# Spherical aberration hidden in high-NA defocus: solution key

**Question.** A projection lens for KrF light images in air at NA = 0.8. The wafer plane lies 200 nm from the nominal focus. The lens itself has no aberration.

(a) Describe the image as a set of plane waves. Derive the path error caused by the focus offset and, by matching powers of the pupil radius, its fringe Zernike coefficients $Z_4$ and $Z_9$ up to fourth order in NA. *(10 marks)*

(b) Derive the same coefficients from distances to a reference sphere and from the orthogonality of the Zernike polynomials, without truncating in NA. *(10 marks)*

(c) Evaluate and compare the two sets of results. *(6 marks)*

(d) State what each route assumes. *(4 marks)*

**Result to be shown.** For an offset $z$ in a medium of index $n$,

$$W(\rho)=nz\left[1-\sqrt{1-\frac{\mathrm{NA}^2\rho^2}{n^2}}\,\right],$$

$$Z_4=\frac{z\,\mathrm{NA}^2}{4n}+\frac{z\,\mathrm{NA}^4}{16n^3},\qquad Z_9=\frac{z\,\mathrm{NA}^4}{48n^3},$$

where both coefficients are given up to fourth order in NA.

## Conventions and data

The pupil radius $\rho$ runs from 0 on the axis to 1 at the edge. The lens obeys the sine condition, so light from the pupil radius $\rho$ travels in the image medium at an angle $\theta$ to the axis with $n\sin\theta=\mathrm{NA}\,\rho$. Write

$$s=\frac{\mathrm{NA}}{n}=\sin\alpha,\qquad u=\rho^2,$$

where $\alpha$ is the angle of the marginal ray and $0<s<1$. Then $\cos\theta=\sqrt{1-s^2u}$.

The offset $z$ is counted positive along the direction of propagation. The path error $W(\rho)$ is the optical path of the axial light minus the optical path of the light from radius $\rho$, both taken to the displaced axial point. The opposite choice of either sign reverses the sign of every coefficient below.

The rotationally symmetric fringe polynomials are Legendre polynomials of the argument $2u-1$, written here as $p_l(u)=P_l(2u-1)$:

| Fringe term | Polynomial |
|---|---|
| $Z_1$ | $p_0=1$ |
| $Z_4$ | $p_1=2\rho^2-1$ |
| $Z_9$ | $p_2=6\rho^4-6\rho^2+1$ |
| $Z_{16}$ | $p_3=20\rho^6-30\rho^4+12\rho^2-1$ |

Each polynomial equals 1 at the pupil edge. The symbols $Z_1$, $Z_4$, $Z_9$ and $Z_{16}$ also denote the coefficients, which are lengths: $W=Z_1p_0+Z_4p_1+Z_9p_2+Z_{16}p_3+\dots$

For the numbers, air is modelled by an assumed index $n$ = 1, and the vacuum wavelength is assumed to be 248 nm.

## (a) First derivation: plane waves and matching of powers

**Step 1: path error.** Let $\lambda$ be the vacuum wavelength. A plane wave in the image medium has a wave vector of length $2\pi n/\lambda$. By the sine condition, the wave from pupil radius $\rho$ has the transverse component $2\pi\,\mathrm{NA}\,\rho/\lambda$. Its axial component is therefore

$$k_z=\frac{2\pi}{\lambda}\sqrt{n^2-\mathrm{NA}^2\rho^2}.$$

The lens is free of aberration, so all these waves are in phase at the nominal focus. On the way to the axial point at distance $z$, each one gains the phase $k_zz$. Division by $2\pi/\lambda$ turns this phase into the optical path $z\sqrt{n^2-\mathrm{NA}^2\rho^2}$. The axial wave gains the path $nz$. The difference is

$$W=nz-z\sqrt{n^2-\mathrm{NA}^2\rho^2}=nz\left[1-\sqrt{1-s^2u}\,\right].$$

*(3 marks)*

**Step 2: power series.** Since $s^2u<1$ over the whole pupil, the binomial series converges:

$$\frac{W}{nz}=\sum_{m=1}^{\infty}b_m s^{2m}u^m,\qquad b_m=\frac{1}{4^m(2m-1)}\binom{2m}{m}.$$

The first coefficients are $b_1=1/2$, $b_2=1/8$ and $b_3=1/16$, so

$$\frac{W}{nz}=\frac{s^2}{2}\rho^2+\frac{s^4}{8}\rho^4+\frac{s^6}{16}\rho^6+\dots$$

The term in $\rho^2$ is the parabolic defocus. The term in $\rho^4$ is the source of the leading spherical aberration. *(2 marks)*

**Step 3: powers in terms of fringe polynomials.** From $p_1=2u-1$,

$$u=\tfrac12p_1+\tfrac12p_0.$$

From $p_2=6u^2-6u+1$,

$$u^2=\tfrac16\left(p_2+6u-1\right)=\tfrac16p_2+\tfrac12p_1+\tfrac13p_0.$$

*(2 marks)*

**Step 4: coefficients.** Insert these into the first two terms of the series. The factor of $p_1$ is

$$Z_4=nz\left(\frac{s^2}{2}\cdot\frac12+\frac{s^4}{8}\cdot\frac12\right)=nz\left(\frac{s^2}{4}+\frac{s^4}{16}\right),$$

and the factor of $p_2$ is

$$Z_9=nz\,\frac{s^4}{8}\cdot\frac16=\frac{nz\,s^4}{48}.$$

With $s=\mathrm{NA}/n$ these are the stated results. The piston is $Z_1=nz(s^2/4+s^4/24)$ to the same order.

Two points of the pupil check the arithmetic. At the centre $p_0=1$, $p_1=-1$ and $p_2=1$, and the fourth-order parts add to $1/24-1/16+1/48=0$, as $W(0)=0$ demands. At the edge all three polynomials equal 1, and the same parts add to $1/24+1/16+1/48=1/8$, which is $b_2$. *(2 marks)*

**Step 5: the omitted terms.** It remains to show that the higher powers of $\rho$ leave the fourth-order coefficients unchanged. The Legendre recurrence, rewritten for the variable $u$, is

$$u\,p_l=\frac{(l+1)\,p_{l+1}+(2l+1)\,p_l+l\,p_{l-1}}{2(2l+1)}.$$

No factor on the right is negative. Starting from $u^0=p_0$ and multiplying repeatedly by $u$, one finds

$$u^m=\sum_{l=0}^{m}q_{ml}\,p_l,\qquad q_{ml}>0 .$$

At $u=1$ this gives $\sum_lq_{ml}=1$. The double series of all terms $b_ms^{2m}q_{ml}$ then has the finite sum $1-\sqrt{1-s^2}$, so it may be regrouped by polynomial. A power $u^m$ with $m\ge3$ carries the factor $s^{2m}$ and contributes to $Z_4$ and $Z_9$ from sixth order on. The fourth-order results are therefore complete.

Because every $b_m$ and every $q_{ml}$ with $l\le m$ is positive, each omitted contribution has the sign of $z$. The fourth-order formulas thus underestimate the magnitudes of both $Z_4$ and $Z_9$. The first omitted contribution to $Z_9$ follows from

$$u^3=\tfrac1{20}p_3+\tfrac14p_2+\tfrac9{20}p_1+\tfrac14p_0$$

and equals $nz\,(s^6/16)(1/4)=nz\,s^6/64$. Its ratio to the leading term is $3s^2/4$, which is 0.480 for the lens of the question. *(1 mark)*

## (b) Second derivation: reference sphere and orthogonality

**Step 1: path error from distances.** Draw a sphere of radius $R$ around the nominal focus, on the side from which the light arrives. The lens is free of aberration, so this sphere is a surface of equal phase. Take the focus as origin and the direction of propagation as the positive axis. A point of the sphere seen from the focus at the angle $\theta$ has the axial coordinate $-R\cos\theta$ and the distance $R\sin\theta$ from the axis. Its distance from the displaced point at $+z$ is

$$d(\theta)=\sqrt{R^2\sin^2\theta+(R\cos\theta+z)^2}=\sqrt{R^2+2Rz\cos\theta+z^2}.$$

For the axial point of the sphere, $d(0)=R+z$. The path error is $n[d(0)-d(\theta)]$. For large $R$,

$$d(\theta)=R+z\cos\theta+\frac{z^2\sin^2\theta}{2R}+O\!\left(\frac1{R^2}\right),$$

and in the limit $R\to\infty$ at fixed $z$,

$$W=nz(1-\cos\theta)=nz\left[1-\sqrt{1-s^2u}\,\right].$$

*(3 marks)*

**Step 2: projection.** Since $\rho\,d\rho=du/2$, an average over the uniformly weighted pupil disc is an integral over $u$ from 0 to 1. The Legendre polynomials give

$$\int_0^1p_l\,p_k\,du=\frac{\delta_{lk}}{2l+1}.$$

The coefficient of $p_l$ in $W$ is therefore

$$a_l=(2l+1)\int_0^1W\,p_l\,du,$$

with $Z_4=a_1$ and $Z_9=a_2$. *(1 mark)*

**Step 3: bringing the root into generating form.** Let $c=\cos\alpha=\sqrt{1-s^2}$, $x=2u-1$ and

$$t=\tan^2\frac{\alpha}{2}=\frac{1-c}{1+c}.$$

Then $1+t=2/(1+c)$, and

$$\left(\frac{1+c}{2}\right)^2(1-2tx+t^2)=\frac{(1+c)^2+(1-c)^2-2(1-c^2)x}{4}=\frac{1+c^2-s^2x}{2}.$$

The first equality would have the term $2(1-c)(1+c)x/4$ written out, and with $1-c^2=s^2$ the whole expression is

$$\frac{2+2c^2-2s^2x}{4}=\frac{1+c^2-s^2(2u-1)}{2}=1-s^2u,$$

where $c^2+s^2=1$ was used in the last step. Hence

$$\sqrt{1-s^2u}=\frac{1}{1+t}\sqrt{1-2tx+t^2}.$$

*(2 marks)*

**Step 4: Legendre series of the root.** For $0<t<1$ the generating function of the Legendre polynomials is

$$\frac{1}{\sqrt{1-2tx+t^2}}=\sum_{l=0}^{\infty}t^l\,P_l(x).$$

Multiply both sides by $1-2tx+t^2$, and replace $xP_l$ by $[(l+1)P_{l+1}+lP_{l-1}]/(2l+1)$. The factor of $P_l$ on the right becomes

$$t^l(1+t^2)-2t\left[\frac{l\,t^{l-1}}{2l-1}+\frac{(l+1)\,t^{l+1}}{2l+3}\right]=-\frac{t^l}{2l-1}+\frac{t^{l+2}}{2l+3}.$$

Since $|P_l(x)|\le1$ on the pupil and $t<1$, the series converges uniformly. It may be integrated term by term against $p_l$, and the projection of Step 2 picks out this factor. For $l\ge1$ the constant 1 in $W/(nz)$ does not contribute, so

$$a_l=\frac{nz}{1+t}\left[\frac{t^l}{2l-1}-\frac{t^{l+2}}{2l+3}\right].$$

*(2 marks)*

**Step 5: the two coefficients.** For $l=1$ and $l=2$,

$$Z_4=\frac{nz}{1+t}\left(t-\frac{t^3}{5}\right),\qquad Z_9=\frac{nz}{1+t}\left(\frac{t^2}{3}-\frac{t^4}{7}\right).$$

These hold for every $s$ between 0 and 1. *(1 mark)*

**Step 6: reduction to fourth order.** From $1-c^2=s^2$,

$$\frac{t}{1+t}=\frac{1-c}{2}=\frac{s^2}{2(1+c)}.$$

With $c=1-s^2/2+O(s^4)$ this is $s^2/4+s^4/16+O(s^6)$. Also $t=s^2/4+O(s^4)$, so the term $t^3/5$ in $Z_4$ is of sixth order, and $t^4/7$ in $Z_9$ is of eighth order. What remains is

$$Z_4=nz\left(\frac{s^2}{4}+\frac{s^4}{16}\right)+O(s^6),\qquad Z_9=nz\,\frac{1}{3}\left(\frac{s^2}{4}\right)^2+O(s^6)=\frac{nz\,s^4}{48}+O(s^6).$$

Substituting $s=\mathrm{NA}/n$ reproduces the stated result. *(1 mark)*

## (c) Evaluation and comparison

**The two sets of values.** For the lens of the question $s$ = 0.800, $c$ = 0.600 and $t$ = 0.250. The parabolic term alone contributes 32 nm to $Z_4$, and the fourth-order term adds 5.12 nm. The totals are:

| Coefficient | Fourth order in NA (nm) | Closed form (nm) | Fourth order as a percentage of closed form |
|---|---|---|---|
| $Z_4$ | 37.1 | 39.5 | 94.0 |
| $Z_9$ | 1.71 | 3.24 | 52.6 |

Both fourth-order values lie below the closed-form values, as the sign argument of the first derivation requires. The shortfall is relatively larger for $Z_9$. The leading formula gives the correct limiting dependence on NA, but at this aperture it yields 52.6 percent of the closed-form $Z_9$. *(2 marks)*

The fourth-order and closed-form values of $Z_9$ nearly coincide at small NA, and the closed form rises increasingly above the fourth-order result as NA grows. Both are plotted against NA for a fixed offset of 200 nm in a medium of index 1, with the aperture of the question marked.

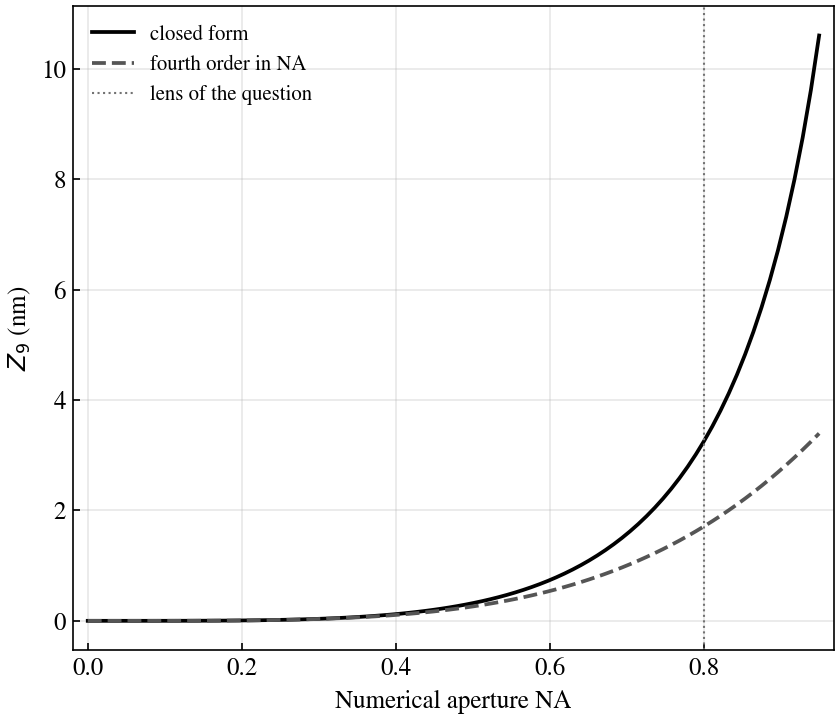

**The series joins the two routes.** The projection of a single power on $p_2$ is

$$q_{m2}=5\int_0^1u^m(6u^2-6u+1)\,du=5\left[\frac{6}{m+3}-\frac{6}{m+2}+\frac{1}{m+1}\right]=\frac{5m(m-1)}{(m+1)(m+2)(m+3)}.$$

It gives $1/6$ for $m=2$ and $1/4$ for $m=3$, in agreement with the algebraic rearrangement. The complete series of the first route is therefore

$$Z_9=nz\sum_{m=2}^{\infty}b_m\,s^{2m}\,\frac{5m(m-1)}{(m+1)(m+2)(m+3)}.$$

Its partial sums approach the closed form from below:

| Highest power of $\rho$ kept | $Z_9$ (nm) |
|---|---|
| 4 | 1.71 |
| 6 | 2.53 |
| 8 | 2.90 |
| 12 | 3.16 |
| 20 | 3.24 |
| closed form | 3.24 |

*(2 marks)*

**What remains after subtraction of $Z_4$.** Piston and $Z_4$ are orthogonal to $p_2$, so subtracting them from the wavefront leaves $Z_9$ unchanged. The mean square of $p_2$ over the pupil is $1/5$. The root-mean-square path error carried by $Z_9$ is therefore $|Z_9|/\sqrt5$ = 1.45 nm, or 5.85 thousandths of the assumed wavelength. It accounts for 98.4 percent of the mean-square error left after the subtraction. The rest belongs to $Z_{16}$ and higher terms; the general formula with $l=3$ gives $Z_{16}$ = 0.483 nm.

**Separating offset from lens aberration.** Both coefficients are proportional to $z$, so their ratio does not depend on the offset:

$$\frac{Z_9}{Z_4}=\frac{5t\,(7-3t^2)}{21\,(5-t^2)}.$$

For this lens the ratio is 0.0821. Suppose a wavefront contains a focus offset together with a $Z_9$ of the lens itself, and the offset is the sole source of its $Z_4$. Then this ratio times the total $Z_4$ is the part of $Z_9$ that belongs to the offset, and the remainder of $Z_9$ belongs to the lens. Moving the wafer plane to the nominal focus removes the first part and leaves the second. *(2 marks)*

## (d) What each route assumes

**Both routes** assume

- a lens without aberration at its nominal focus;
- the sine condition, $n\sin\theta=\mathrm{NA}\,\rho$;
- an axial offset within one homogeneous, isotropic medium of real index $n$;
- $\mathrm{NA}<n$, so that the marginal ray is inclined to the axis by less than a right angle;
- the fringe polynomials with edge value 1, on a full circular pupil.

**The first route** further assumes that the image field is a superposition of plane waves, each labelled by one pupil point. No reference sphere is needed. Its coefficients follow from algebraic rearrangement of a power series, and the quoted formulas require truncation after $\mathrm{NA}^4$. They are the first terms of a convergent series.

**The second route** further assumes that optical paths are counted along straight lines from a reference sphere, and that the radius $R$ of the sphere tends to infinity at fixed $z$. At finite $R$ the path error acquires the additional term $-nz^2\sin^2\theta/(2R)$ in first order of $1/R$. The coefficients are defined by projection with uniform weight over the pupil. No truncation in NA is made until the closed form is reduced to fourth order for comparison.

*(4 marks)*